Interstitials stored in a population of Frank loops

Premises and notation

The crystal has the diamond structure with cubic lattice parameter a, and vectors are written in components along the cube axes. The first sublattice consists of the points m₁a₁ + m₂a₂ + m₃a₃ with integers m₁, m₂, m₃. The second sublattice consists of the same points shifted by τ. Here

a₁ = (a/2)(0, 1, 1),  a₂ = (a/2)(1, 0, 1),  a₃ = (a/2)(1, 1, 0),  τ = (a/4)(1, 1, 1).

Each atom is bonded to four neighbours at the distance |τ| = √3·a/4, and any two of its bonds enclose an angle with cosine −1/3. We call this tetrahedral bonding. The unit normal of the (111) planes is e = (1, 1, 1)/√3. "Height" means the component of a position along e, and "lateral" means perpendicular to e.

An extrinsic Frank loop is a flat patch of extra atoms inserted between two {111} planes, with the crystal on its two sides pushed apart along the normal and not shifted laterally. The edge of the patch is a dislocation. We take the Burgers vector b to be the displacement of the upper side relative to the lower side, so that b·e > 0 for an extrinsic loop.

The number of interstitials stored in a loop is the number of atoms that must be added to the perfect crystal to build it. The same number is released when the loop dissolves and leaves perfect crystal behind. Three premises hold throughout.

P1. Every site of the crystal and of the inserted patch holds one atom, and the edge of a loop carries no additional atoms or vacancies.

P2. Lengths and areas refer to the unstrained cubic lattice. Elastic displacements move atoms without changing their number, so they do not enter the count.

P3. The loops are flat and separate, so that no atom belongs to two of them.

Problem 1. The volume per atom

Find the volume Ω per atom of the diamond structure.

Solution. The primitive cell is spanned by a₁, a₂ and a₃. Since a₂ × a₃ = (a²/4)(−1, 1, 1), its volume is

a₁·(a₂ × a₃) = a³/4.

The cell holds one site of each sublattice, and hence two atoms. Therefore

Ω = a³/8,   (1)

and the number of atoms per volume is 8/a³.

Problem 2. The (111) planes

Find the heights of the atomic planes normal to e and the number of atoms per area in each. Group the planes into identical layers and find the number of atoms per area in one layer.

Solution. The three primitive vectors have the same height,

a₁·e = a₂·e = a₃·e = a/√3 = d,

which defines d. A site of the first sublattice thus lies at the height jd, with j = m₁ + m₂ + m₃. The sites with j = 0 are the integer combinations of

u = a₁ − a₂ = (a/2)(−1, 1, 0),  v = a₁ − a₃ = (a/2)(−1, 0, 1).

Both vectors have the length ℓ = a/√2, and u·v = ℓ²/2, so they enclose 60° and generate a triangular net. Their cross product is u × v = (a²/4)(1, 1, 1). The area per site of the net is its magnitude,

A₀ = √3·a²/4.   (2)

Every other plane of either sublattice is a translated copy of this net and holds 1/A₀ = 4/(√3·a²) atoms per area.

The shift between the sublattices is τ = (3d/4)e and has no lateral part. Each atom of the first sublattice therefore has a bonded partner directly above it, at the height jd + 3d/4. The gaps between successive planes alternate between 3d/4 and d/4.

We call the two planes at jd and jd + 3d/4 a double layer. It is a triangular net of upright atom pairs, one pair per area A₀, and it repeats with the period d. Its number of atoms per area is

σ = 2/A₀ = 8/(√3·a²).   (3)

Dividing by the period gives σ/d = 8/a³, in agreement with (1).

Problem 3. What a Frank loop inserts

Show that one double layer can be inserted, without a lateral shift of the crystal above it, so that all atoms away from the edge of the patch keep tetrahedral bonding. Find the Burgers vector.

Solution. The vector a₁ leads from one double layer to the next. Its lateral part is

s = a₁ − d·e = (a/6)(−2, 1, 1),  |s| = a/√6.

Because 3s = u + v is a vector of the net, the double layers take three lateral positions in turn: 0, s and 2s. We label them A, B and C. The perfect crystal is the sequence …ABCABC…, in which each step is +s. A step of 2s is equivalent to a step of −s.

Consider an atom in the upper plane of a double layer. One bond points down to its partner and equals −(3d/4)e. After a step +s, the other three bonds are

s + (d/4)e,  s − u + (d/4)e,  s − v + (d/4)e.

Their lateral parts are (a/6)(−2, 1, 1), (a/6)(1, −2, 1) and (a/6)(1, 1, −2). Each lateral part has the square a²/6, and any two have the scalar product −a²/12. With (d/4)² = a²/48 we obtain:

squared length of an oblique bond: a²/6 + a²/48 = 3a²/16,
product of two oblique bonds: −a²/12 + a²/48 = −a²/16,
product of an oblique bond and the upright bond: −3d²/16 = −a²/16.

All four bonds have the length √3·a/4, and all angles have the cosine −1/3. A step −s reverses the three lateral parts and leaves each of these products unchanged. The atoms in the lower plane of the next double layer see the same four bond vectors with opposite signs. Thus every sequence in which neighbouring letters differ is tetrahedrally bonded.

Now cut the crystal between an A layer and a B layer and raise the upper part by d. A new double layer in position C differs from both neighbours, and the sequence becomes

… A B C A [C] B C A B …

with the inserted layer in brackets. The two new steps are both −s, so the bonding is tetrahedral on both faces of the patch. They add up to −2s, which is equivalent to the original step +s, so the upper part needs no lateral shift. Its displacement is

b = d·e = (a/3)(1, 1, 1),  |b| = a/√3.   (4)

This vector differs from the lattice translation a₁ by s, which is shorter than ℓ and hence is no vector of the net. So b is no lattice translation, and the patch is a stacking fault. The Frank loop with Burgers vector (4) contains one extra double layer, and by (3) it stores σ = 8/(√3·a²) interstitials per area.

Problem 4. The content of one loop

(a) Find the number n of interstitials in a loop of area A. (b) Obtain the same number from the volume that the loop opens. (c) Find how n changes if the upper side is also sheared by s across the loop while the outline is kept.

Solution. (a) A patch of M atom pairs holds n = 2M atoms, and we define its area as A = M·A₀. We define its radius R as that of the circle of equal area, A = πR². Then

n = σA = 8πR²/(√3·a²).   (5)

With this definition of R, equation (5) holds for an outline of any shape.

(b) Displacing one face of a cut of area A by b relative to the other opens the volume (b·e)A. Filling it at one atom per Ω takes

n = (b·e)A/Ω = (a/√3)(8/a³)A = σA   (6)

atoms, which is (5) again.

(c) The shear changes the Burgers vector to b + s = a₁. This is a lattice translation. If the inserted layer also shifts from C to B, the sequence is … A B C A [B] C A B …, and the loop becomes a perfect loop with no fault. Since s·e = 0, the normal component in (6) is still d and n is unchanged. The count depends on the normal component of the Burgers vector: putting the full length |a₁| = a/√2 in its place would overstate n by the factor √(3/2).

Problem 5. A circle on a discrete net

Let the patch consist of all pairs whose lateral positions lie within a circle of radius r centred on one site. Count them, and bound the difference between this count and σπr².

Solution. The site pu + qv, with integers p and q, has the squared distance

ℓ²(p² + pq + q²) = ℓ²[(p + q/2)² + 3q²/4]

from the centre. In row q it lies within the circle if |p + q/2| ≤ w(q), where w(q) = √(r²/ℓ² − 3q²/4). Writing ⌊y⌋ for the largest integer not above y, we count the allowed p in each row and add the rows:

M = Σ ( ⌊w(q) − q/2⌋ + ⌊w(q) + q/2⌋ + 1 ).   (7)

The sum runs over the integers q with |q| ≤ 2r/(√3·ℓ).

For the bound, assign to each site the points of the plane that are nearer to it than to any other site. They form a regular hexagon of area A₀, whose corners are the centres of the adjoining triangles, at the distance ρ = ℓ/√3 = a/√6 from the site. The hexagons of the M chosen sites all lie within the radius r + ρ. For r > ρ, every point within the radius r − ρ lies in the hexagon of a chosen site. Hence

π(r − ρ)² ≤ M·A₀ ≤ π(r + ρ)².

The equal-area radius R therefore differs from r by at most ρ. Multiplying by σ = 2/A₀ and dividing by σπr² gives

|2M/(σπr²) − 1| ≤ 2ρ/r + (ρ/r)².   (8)

The relative difference between the two counts tends to zero as r/a grows.

Problem 6. A population of loops

A wafer contains N extrinsic Frank loops per unit of wafer area, counted over all depths and over the four {111} orientations. Find the number Q of stored interstitials per unit of wafer area. Express it through the mean radius and the spread of the radii.

Solution. The symmetry of the diamond structure carries the four {111} orientations into one another, so all four have the same σ. Let a wafer area S contain K loops with radii R₁, R₂, …, so that N = K/S. By P3 their contents add, and (5) gives

Q = (1/S) Σ σπRₖ² = σπ(K/S)⟨R²⟩,

where ⟨R²⟩ = (1/K) Σ Rₖ² is the mean over the loops, each counted once. Thus

Q = 8πN⟨R²⟩/(√3·a²).   (9)

The variance of the radii is Var R = ⟨R²⟩ − ⟨R⟩², so that

Q = σπN(⟨R⟩² + Var R).   (10)

A variance cannot be negative. Using the square of the mean radius in place of ⟨R²⟩ therefore gives a lower bound on Q, which is reached when all radii are equal.

As an example, let the radii be spread uniformly from (1 − β)⟨R⟩ to (1 + β)⟨R⟩, with 0 < β < 1. Averaging R² over this interval gives

⟨R²⟩ = ⟨R⟩²[(1 + β)³ − (1 − β)³]/(6β) = ⟨R⟩²(1 + β²/3).

For β = 1/2 the population stores 13/12 times as much as the same number of loops that all have the mean radius.

Problem 7. The loops in projection

Let the wafer normal be [001] and the loops be circular. Find the shape of a loop projected onto the wafer plane. Express Q through f, the sum of the projected loop areas per unit of wafer area.

Solution. The (111) plane is spanned by the orthonormal vectors

e₁ = (−1, 1, 0)/√2,  e₂ = (−1, −1, 2)/√6,

and the edge of the loop is R(e₁ cos φ + e₂ sin φ), with φ from 0 to 2π. Projection removes the third component. It leaves e₁ unchanged and turns e₂ into a vector of length 1/√3 that is still perpendicular to e₁. The projected loop is an ellipse with the semi-axes R and R/√3 and the area πR²/√3. Its long semi-axis is the radius that enters (9).

All four {111} normals make an angle with the [001] axis whose cosine has the magnitude 1/√3, so the same area factor applies to every loop. Then f = πN⟨R²⟩/√3, with overlapping projections each counted in full, and (9) becomes

Q = √3·σf = (8/a²)f.   (11)

Problem 8. Bookkeeping during an anneal

(a) The loops exchange interstitials with one another while their total stays fixed. Find how N and the dislocation length Λ per unit of wafer area depend on the radius, for circular loops of equal size. (b) In another anneal, N falls to one fifth of its initial value while every surviving loop reaches twice the common initial radius. Decide whether the population has gained or lost interstitials.

Solution. (a) At fixed Q and a, equation (9) keeps N⟨R²⟩ constant. For equal radii,

N = Q/(σπR²),  Λ = 2πRN = 2Q/(σR).   (12)

Between two such states, a doubling of the radius leaves one quarter of the loops and half of the dislocation length, with the same number of interstitials stored.

(b) Let primes mark the final state. By (9),

Q′/Q = (N′/N)(⟨R²⟩′/⟨R²⟩) = (1/5)·4 = 4/5.

The population has released a net one fifth of its interstitials, although each surviving loop holds four times as many as before.

Problem 9. Loops in relaxed silicon–germanium

A relaxed Si₁₋ₓGeₓ layer with x = 0.5 on a (001) wafer contains N = 10¹⁰ cm⁻² circular extrinsic Frank loops, all of radius 10 nm.

Treat the layer as a model alloy in which both species occupy the sites of one diamond lattice, and take "relaxed" to mean that this lattice is cubic and unstrained. The assumed lattice parameters of the model are 0.54 nm at its silicon end (x = 0) and 0.57 nm at its germanium end (x = 1), with an assumed linear dependence on x between them.

(a) Find σ at the two ends and in the alloy. (b) Find the content of one loop and compare it with the discrete count. (c) Find Λ, f and Q.

Solution. (a) The preceding problems count sites and make no use of the species on them. They therefore apply to the model alloy, with n and Q counting silicon and germanium atoms together. Equation (3) gives σ = 1.58 × 10¹⁵ cm⁻² at the silicon end of the model and σ = 1.42 × 10¹⁵ cm⁻² at its germanium end.

At x = 0.5 the interpolation gives a = 0.555 nm. The Burgers vector (4) then has the length 0.320 nm, and

σ = 8/(√3·a²) = 1.50 × 10¹⁵ cm⁻².

(b) With R = 10 nm as the equal-area radius, a loop has the area 314 nm². By (5) it stores

n = σπR² = 4710 interstitials.

If the given radius is read as the radius r of the cutting circle, the sum (7) gives M = 2347 pairs, or 4694 atoms. This differs in magnitude from σπr² by 0.36 %. With ρ = 0.227 nm, the bound (8) is 4.6 %, and the difference lies within it.

The relative difference |2M/(σπr²) − 1| between the two counts is plotted against the radius r of the cutting circle, up to r = 10 nm at fixed a = 0.555 nm, together with the bound (8). It varies irregularly, because M rises in steps as the circle takes in new sites while σπr² grows smoothly. It stays below the bound, which falls roughly as 2ρ/r, and tends to be smaller for larger loops.

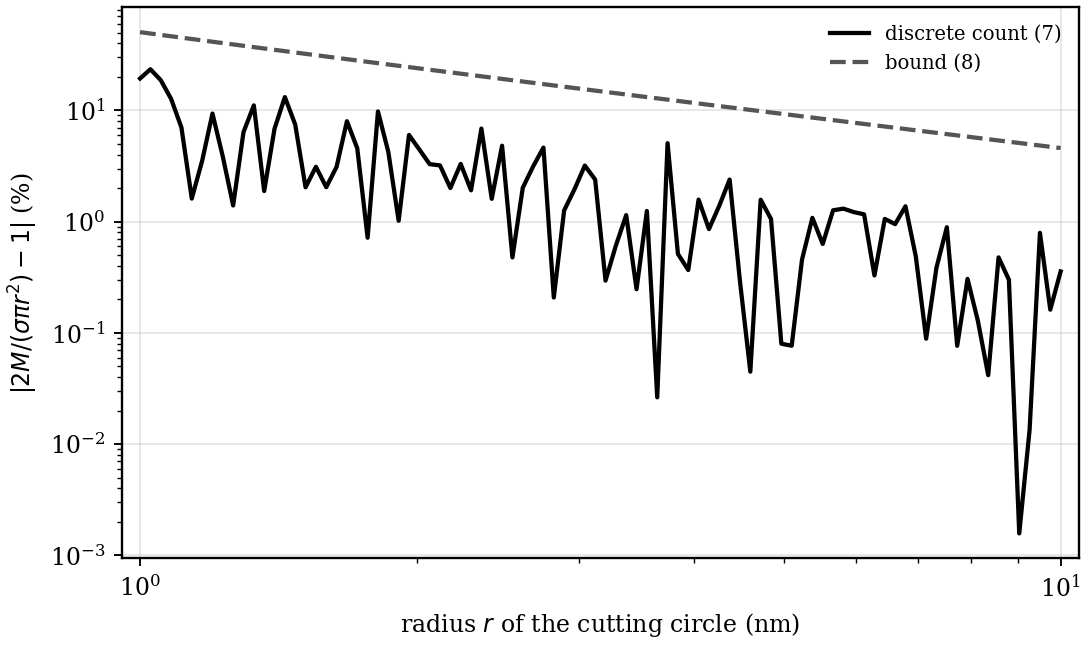

(c) We keep the equal-area reading. By (12) the dislocation length per unit of wafer area is Λ = 6.28 × 10⁴ cm per cm². The projected loop areas add up to f = πNR²/√3 = 1.81 % of the wafer area. Both numbers follow from N and R without the lattice parameter.

Since Q falls as 1/a² at fixed N and R, any lattice parameter between the two assumed end values gives a Q between 4.47 × 10¹³ cm⁻² and 4.98 × 10¹³ cm⁻². With the interpolated lattice parameter and ⟨R²⟩ = R², equation (9), or equally (11), gives the number of interstitials stored in the loops of the model alloy:

Q = 8πNR²/(√3·a²) = 4.71 × 10¹³ cm⁻².